\section*{Plasmons of a thin cylindrical wire}

\textbf{Student:} A wire has a radius $R$, and a flat interface has no such length. How does $R$ enter the frequency of a plasmon that runs along the wire?

\textbf{Lecturer:} Through the product $x=qR$, where $q>0$ is the wave number along the axis. Take a model interconnect: an infinitely long, straight metal line of circular cross-section, embedded in an insulator. The metal has relative permittivity $\varepsilon_m(\omega)$, and the insulator has a constant $\varepsilon_d>0$. I use SI units and cylindrical coordinates $(\rho,\theta,z)$. Fields vary as $e^{i(m\theta+qz-\omega t)}$ with $m=0,1,2,\dots$. Damping is left out, and the field is electrostatic, $\mathbf E=-\nabla\phi$. The claim is that the modes obey
\begin{equation}
\varepsilon_m\,\frac{I_m'(x)}{I_m(x)}=\varepsilon_d\,\frac{K_m'(x)}{K_m(x)},
\label{eq:full}
\end{equation}
where $I_m$ and $K_m$ are modified Bessel functions and a prime is a derivative with respect to the argument.

\textbf{Student:} That is an equation for a permittivity. I asked for a frequency.

\textbf{Lecturer:} Then we need a model of the metal. For a Drude metal without damping and with unit background permittivity,
\begin{equation}
\varepsilon_m(\omega)=1-\frac{\omega_p^2}{\omega^2},
\label{eq:drude}
\end{equation}
where $\omega_p$ is the plasma frequency. The second part of the claim is the thin-wire limit. With Euler's constant $\gamma$ and
\begin{equation}
L(x)=\ln\frac{2e^{-\gamma}}{x},
\label{eq:L}
\end{equation}
the $m=0$ mode has, to leading order for $x\to0$,
\begin{equation}
\omega=\omega_p\,x\,\sqrt{\frac{L(x)}{2\varepsilon_d}}.
\label{eq:main}
\end{equation}
The modes with $m\ge1$ tend to $\varepsilon_m=-\varepsilon_d$ instead. The constant $2e^{-\gamma}$ equals 1.123.

\section*{First derivation: matching potentials}

\textbf{Student:} Where do the Bessel functions come from?

\textbf{Lecturer:} From Laplace's equation. Without external charge, $\nabla\cdot(\varepsilon\nabla\phi)=0$. In each region $\varepsilon$ is constant, and we look for modes with $\varepsilon_m\neq0$, so $\nabla^2\phi=0$ on both sides. Put $\phi=f(\rho)\,e^{i(m\theta+qz)}$, with the time factor understood. Then
\begin{equation}
f''+\frac{1}{\rho}f'-\left(q^2+\frac{m^2}{\rho^2}\right)f=0 .
\label{eq:ode}
\end{equation}
Its two independent solutions are $I_m(q\rho)$ and $K_m(q\rho)$.

\textbf{Student:} So there are two solutions in each region and four constants. What removes them?

\textbf{Lecturer:} $K_m$ diverges on the axis, so it is dropped in the metal. $I_m$ grows without bound at large distance, so it is dropped in the insulator. Two constants are left, and continuity of $\phi$ at $\rho=R$ ties them together:
\begin{equation}
f(\rho)=A\,\frac{I_m(q\rho)}{I_m(x)}\ \ (\rho<R),\qquad
f(\rho)=A\,\frac{K_m(q\rho)}{K_m(x)}\ \ (\rho>R).
\label{eq:match}
\end{equation}
The normal component of $\varepsilon\mathbf E$ is continuous as well. Differentiate (\ref{eq:match}), multiply by the permittivity on each side, and cancel the common factor $qA$. What remains is (\ref{eq:full}).

\textbf{Student:} I object to the last condition. A plasmon piles up charge at the surface. How can the normal component of $\varepsilon\mathbf E$ be continuous there?

\textbf{Lecturer:} The charge that piles up is the response of the metal and the insulator, and the permittivities already count that response. A jump in the normal component of $\varepsilon\mathbf E$ would require additional, external charge, and there is none. The response charge shows up in the jump of the normal component of $\mathbf E$ itself. The second derivation starts from that jump.

\textbf{Student:} Does (\ref{eq:full}) tell me at once that the metal must have a negative permittivity?

\textbf{Lecturer:} Yes. For $x>0$ the function $I_m$ is positive and increasing, while $K_m$ is positive and decreasing. The two logarithmic derivatives therefore have opposite signs, and $\varepsilon_m/\varepsilon_d$ must be negative.

\textbf{Student:} Now make the wire thin.

\textbf{Lecturer:} Start with $m=0$. To leading order for small $x$,
\begin{equation}
I_0\to1,\qquad I_0'\to\frac{x}{2},\qquad K_0\to L(x),\qquad K_0'\to-\frac1x .
\label{eq:small}
\end{equation}
Insert these in (\ref{eq:full}):
\begin{equation}
\varepsilon_m\,\frac{x}{2}=-\frac{\varepsilon_d}{x\,L(x)}
\quad\Longrightarrow\quad
\varepsilon_m=-\frac{2\varepsilon_d}{x^2L(x)} .
\label{eq:eps0}
\end{equation}
The Drude form (\ref{eq:drude}) gives $\omega^2=\omega_p^2/(1-\varepsilon_m)$, hence
\begin{equation}
\frac{\omega^2}{\omega_p^2}=\frac{x^2L}{2\varepsilon_d+x^2L}\;\to\;\frac{x^2L}{2\varepsilon_d},
\label{eq:w2}
\end{equation}
because $x^2L\to0$. The square root is (\ref{eq:main}).

\textbf{Student:} You keep the constant $2e^{-\gamma}$ inside the logarithm. If $x$ is small, why not write $\ln(1/x)$ and be done?

\textbf{Lecturer:} Because $L=\ln(1/x)+\ln(2e^{-\gamma})$. Dropping the second term makes a relative error that falls as the inverse of a logarithm. The terms dropped in (\ref{eq:small}) and (\ref{eq:w2}) make relative errors of order $x^2$, at most multiplied by a logarithm. These vanish faster, so the constant belongs to the result.

\textbf{Student:} And $m\ge1$?

\textbf{Lecturer:} There $I_m$ is proportional to $x^m$ and $K_m$ to $x^{-m}$ at leading order. The logarithmic derivatives tend to $m/x$ and $-m/x$. The factor $m/x$ cancels in (\ref{eq:full}), which leaves $\varepsilon_m\to-\varepsilon_d$. With (\ref{eq:drude}) the frequency tends to
\begin{equation}
\omega\to\frac{\omega_p}{\sqrt{1+\varepsilon_d}},\qquad m\ge1 .
\label{eq:wm}
\end{equation}
Both $m$ and $R$ have dropped out.

\section*{Second derivation: the charge on the surface}

\textbf{Student:} I would trust this more if it did not hang on picking solutions of a differential equation. Can you get it from Coulomb's law?

\textbf{Lecturer:} Yes. Let $\sigma$ be the total surface charge density, with the response of both media included. Inside each region $\varepsilon\,\nabla\cdot\mathbf E=0$ with $\varepsilon\neq0$, so there is no volume charge. The whole field is then the Coulomb field of $\sigma$ in vacuum.

\textbf{Student:} In vacuum? The wire sits in an insulator.

\textbf{Lecturer:} The insulator acts through its polarization charge, and $\sigma$ contains that charge. Using $\varepsilon_d$ again in Coulomb's law would count it twice. The permittivities enter at one place, the boundary condition. Let $\bar E$ be the mean of the outward normal fields on the two sides of the surface. By Gauss's law the field jumps by $\sigma/\varepsilon_0$, so
\begin{equation}
E_{\rm out}=\bar E+\frac{\sigma}{2\varepsilon_0},\qquad
E_{\rm in}=\bar E-\frac{\sigma}{2\varepsilon_0},\qquad
\varepsilon_mE_{\rm in}=\varepsilon_dE_{\rm out}.
\label{eq:jump}
\end{equation}

\textbf{Student:} On a flat sheet $\bar E$ would vanish by symmetry. Why keep it?

\textbf{Lecturer:} Because the surface is curved. Take two surface points separated by an angle $\theta$ and an axial distance $z$. The chord across the circle is $d=2R|\sin(\theta/2)|$, and the squared distance between the points is $z^2+d^2$. The separation vector has a component along the outward normal at the field point,
\begin{equation}
R(1-\cos\theta)=\frac{d^2}{2R}.
\label{eq:normal}
\end{equation}
On a flat sheet this component is zero. On the cylinder it is positive for every $\theta\neq0$ within one turn.

\textbf{Student:} Then $\bar E$ is an integral over the whole charge pattern. Why should it be proportional to $\sigma$ at the same point?

\textbf{Lecturer:} Because the kernel depends on the differences $\theta$ and $z$, and it is even in both. A pattern $\sigma\propto e^{i(m\theta+qz)}$ is then reproduced, multiplied by the cosine transform of the kernel:
\begin{equation}
\bar E=\frac{\sigma}{4\pi\varepsilon_0}\int_{-\pi}^{\pi}\!R\,d\theta\,\cos m\theta
\int_{-\infty}^{\infty}\!dz\,\frac{d^2}{2R}\,\frac{\cos qz}{(z^2+d^2)^{3/2}} .
\label{eq:ebar}
\end{equation}
The axial integral is Basset's integral,
\begin{equation}
\int_{-\infty}^{\infty}\frac{\cos qz}{(z^2+d^2)^{3/2}}\,dz=\frac{2q}{d}\,K_1(qd).
\label{eq:basset}
\end{equation}
With $u=qd=2x|\sin(\theta/2)|$ the result is
\begin{equation}
\bar E=\frac{\sigma}{2\varepsilon_0}\,\Lambda_m,\qquad
\Lambda_m(x)=\frac1{2\pi}\int_{-\pi}^{\pi}\cos m\theta\;u\,K_1(u)\,d\theta .
\label{eq:lambda}
\end{equation}
Put this in (\ref{eq:jump}). The charge cancels from $\varepsilon_m(\Lambda_m-1)=\varepsilon_d(\Lambda_m+1)$, so
\begin{equation}
\frac{\varepsilon_m}{\varepsilon_d}=-\frac{1+\Lambda_m}{1-\Lambda_m}.
\label{eq:ratio}
\end{equation}

\textbf{Student:} What if $\Lambda_m$ reaches one? You would divide by zero.

\textbf{Lecturer:} It does not for $x>0$. The function $uK_1(u)$ tends to one at $u=0$, and its derivative is $-uK_0(u)<0$. It therefore lies between zero and one for $u>0$. Since $|\cos m\theta|\le1$, we have $|\Lambda_m|<1$. The ratio in (\ref{eq:ratio}) is finite and negative, so the sign found by matching comes out again.

\textbf{Student:} Show me the thin wire without going back to the first derivation.

\textbf{Lecturer:} As $x\to0$, $u$ goes to zero for every $\theta$ and $uK_1(u)\to1$ uniformly. For $m\ge1$ the average of $\cos m\theta$ is zero, so $\Lambda_m\to0$ and $\varepsilon_m\to-\varepsilon_d$. For $m=0$ the average is one, so $\Lambda_0\to1$, and the next term is needed:
\begin{equation}
uK_1(u)=1+\frac{u^2}{2}\left(\ln\frac u2+\gamma-\frac12\right)+\dots
\label{eq:k1}
\end{equation}
Write $s=|\sin(\theta/2)|$, so that $u=2xs$, and let angle brackets denote the average over $\theta$. Then
\begin{equation}
1-\Lambda_0\to-2x^2\left[\langle s^2\rangle\left(\ln x+\gamma-\frac12\right)+\langle s^2\ln s\rangle\right].
\label{eq:avg}
\end{equation}

\textbf{Student:} The first average is $1/2$. The second one has a logarithm in it.

\textbf{Lecturer:} Use the Fourier series $\ln(2s)=-\sum_{k\ge1}\cos(k\theta)/k$ together with $s^2=(1-\cos\theta)/2$. In the product, the $k=1$ term alone has a nonzero average, and $\langle s^2\ln(2s)\rangle=1/4$. Subtracting $\langle s^2\rangle\ln2$ gives
\begin{equation}
\langle s^2\ln s\rangle=\frac14-\frac12\ln2 .
\label{eq:slog}
\end{equation}
In (\ref{eq:avg}) the terms $-1/4$ and $+1/4$ cancel, and
\begin{equation}
1-\Lambda_0\to x^2\left(\ln2-\gamma-\ln x\right)=x^2L(x).
\label{eq:deficit}
\end{equation}
The numerator $1+\Lambda_0$ tends to 2. Equation (\ref{eq:ratio}) becomes $\varepsilon_m=-2\varepsilon_d/(x^2L)$. With the Drude form, $\omega^2=\omega_p^2/(1-\varepsilon_m)\to\omega_p^2x^2L/(2\varepsilon_d)$, which is the square of (\ref{eq:main}).

\textbf{Student:} So the limits agree. But (\ref{eq:ratio}) contains an integral, and (\ref{eq:full}) contains $I_m$ and $K_m$. Are they the same condition at finite $x$?

\textbf{Lecturer:} They are. Graf's addition theorem, taken for two points on the same circle, states
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}\cos m\theta\;K_0(2xs)\,d\theta=I_m(x)K_m(x).
\label{eq:graf}
\end{equation}
Apply $-x\,d/dx$ to both sides. Because $K_0'=-K_1$, the left side turns into $\Lambda_m$:
\begin{equation}
\Lambda_m=-x\left(I_m'K_m+I_mK_m'\right).
\label{eq:lamik}
\end{equation}
The Wronskian of the two functions supplies
\begin{equation}
1=x\left(I_m'K_m-I_mK_m'\right).
\label{eq:wr}
\end{equation}
Add and subtract: $1+\Lambda_m=-2xI_mK_m'$ and $1-\Lambda_m=2xI_m'K_m$. Equation (\ref{eq:ratio}) is then
\begin{equation}
\frac{\varepsilon_m}{\varepsilon_d}=\frac{I_m(x)\,K_m'(x)}{I_m'(x)\,K_m(x)},
\label{eq:again}
\end{equation}
which is (\ref{eq:full}) rearranged.

\textbf{Student:} Give me a number I can check on both sides.

\textbf{Lecturer:} Take $m=0$ and $x=$ 0.05. Numerical integration of (\ref{eq:lambda}), put into (\ref{eq:ratio}), gives $\varepsilon_m/\varepsilon_d=$ −255.8. The Bessel functions in (\ref{eq:again}) give −255.8.

\textbf{Student:} Does the charge picture also say why $m=0$ is the mode whose frequency goes to zero?

\textbf{Lecturer:} It does. From (\ref{eq:jump}) and (\ref{eq:lambda}), the normal field just inside the metal is $-(1-\Lambda_m)\sigma/(2\varepsilon_0)$. For $m=0$ it vanishes as $x\to0$, while the field outside tends to $\sigma/\varepsilon_0$. The boundary condition can then hold only if $|\varepsilon_m|$ grows without bound, and for a Drude metal that means $\omega\to0$. For $m\ge1$ the two normal fields tend to equal magnitude and opposite sign, so the permittivities must do the same.

\section*{What the radius does}

\textbf{Student:} I have been told that $q$ scales as $1/R$ at fixed frequency. Yet (\ref{eq:main}) has a logarithm, so $\omega$ is not proportional to $q$. Doesn't the logarithm spoil the scaling?

\textbf{Lecturer:} No, because the logarithm also depends on $q$ through $qR$. Fix $\omega$, $\omega_p$ and $\varepsilon_d$. Then (\ref{eq:full}) is a condition on $x$ with no other trace of $R$. If $x_*$ is a root, then $q=x_*/R$ for every radius. This holds at finite $x$ too.

\textbf{Student:} Could the thin-wire formula give two values of $x$ for one frequency?

\textbf{Lecturer:} Not in its range of small $x$. The derivative of $x^2L$ is $x(2L-1)$, which is positive as long as $L>1/2$, that is, for $x$ below 0.681. In that range $\omega$ rises with $x$, and each frequency belongs to at most one $x$.

\textbf{Student:} Put in a wire.

\textbf{Lecturer:} For the model line I assume $\hbar\omega_p=$ 9 eV, $\varepsilon_d=$ 2.5 and a radius of 2 nm. At $x=$ 0.05 the plasmon wavelength $2\pi/q$ is 251 nm. Equation (\ref{eq:main}) gives $\hbar\omega=$ 0.3550 eV, and (\ref{eq:full}) with (\ref{eq:drude}) gives 0.3556 eV. The modes with $m\ge1$ tend to 4.81 eV by (\ref{eq:wm}).

The thin-wire formula (\ref{eq:main}) follows the full $m=0$ curve at small $x$, then drops below it and turns over at $x=$ 0.681, while the curves for $m=1$ and $m=2$ start from their common limit (\ref{eq:wm}) and run below it. Plotted is the plasmon energy against $x=qR$, with $\hbar\omega_p=$ 9 eV and $\varepsilon_d=$ 2.5 held fixed; the full curves come from (\ref{eq:full}) with (\ref{eq:drude}).

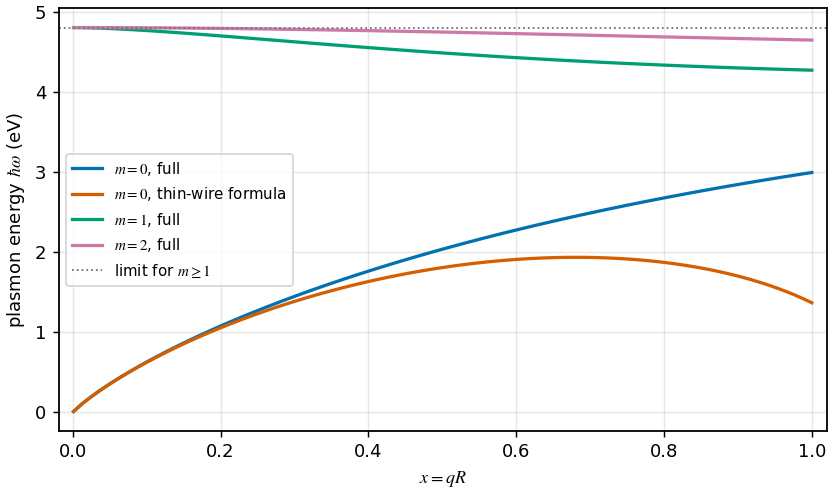

Now hold the energy at 0.35 eV. Equation (\ref{eq:full}) for $m=0$ has a root $x_*=$ 0.0491, and the wavelength is 256 nm. For a second assumed radius of 4 nm and the same material parameters it is 512 nm. Twice the radius means twice the wavelength.

\section*{What each route assumes}

\textbf{Student:} Let me test the foundations. What do both derivations take for granted?

\textbf{Lecturer:} An infinite, straight, circular wire with a sharp surface, local permittivities, each constant within its region, no external charge, and $\varepsilon_m\ne0$. The frequency formulas (\ref{eq:main}) and (\ref{eq:wm}) add the undamped Drude metal and $x\to0$. Both derivations also take the field to be free of curl.

\textbf{Student:} When may I drop the curl?

\textbf{Lecturer:} Set $a=\omega_pR/c$. Maxwell's equations for a nonmagnetic medium give
\begin{equation}
R^2\,\nabla\times(\nabla\times\mathbf E)=a^2\,\frac{\omega^2}{\omega_p^2}\,\varepsilon\,\mathbf E .
\label{eq:maxwell}
\end{equation}
The electrostatic problem is the limit $a\to0$ at fixed $x$, $\omega/\omega_p$ and $\varepsilon_d$. For the first model wire $a=$ 0.0912.

\textbf{Student:} Then you take two limits, $a\to0$ and $x\to0$. Does the order matter?

\textbf{Lecturer:} It does. Divide the phase velocity $\omega/q$ from (\ref{eq:main}) by the speed of light in the insulator, $c/\sqrt{\varepsilon_d}$:
\begin{equation}
\frac{\sqrt{\varepsilon_d}\,\omega}{cq}=a\,\sqrt{\frac{L(x)}{2}} .
\label{eq:beta}
\end{equation}
At fixed $a$ this ratio grows without bound as $x\to0$, in conflict with the electrostatic premise. So $a\to0$ comes first. For the first model wire at $x=$ 0.05 the ratio is 0.114. The scaling $q\propto1/R$ rests on the same premise, because at finite $a$ the radius enters a second time.

\textbf{Student:} And what is special to the first route?

\textbf{Lecturer:} It assumes that the potential separates in cylindrical coordinates, stays finite on the axis and decays far away. It uses two matching conditions, one for $\phi$ and one for the normal component of $\varepsilon\mathbf E$.

\textbf{Student:} And to the second?

\textbf{Lecturer:} It assumes that the Coulomb field of the surface charge is the whole field, so no outside source adds to it. It needs a smooth surface, so that the charge near a point splits its jump equally between the two sides. Continuity of $\phi$ is not imposed separately, because the Coulomb potential of a surface charge is continuous. The symmetry of the cylinder makes each harmonic of $\sigma$ reproduce itself. The thin-wire limits follow from the integral (\ref{eq:lambda}) directly. Graf's theorem and the Wronskian enter when that integral is rewritten as (\ref{eq:full}).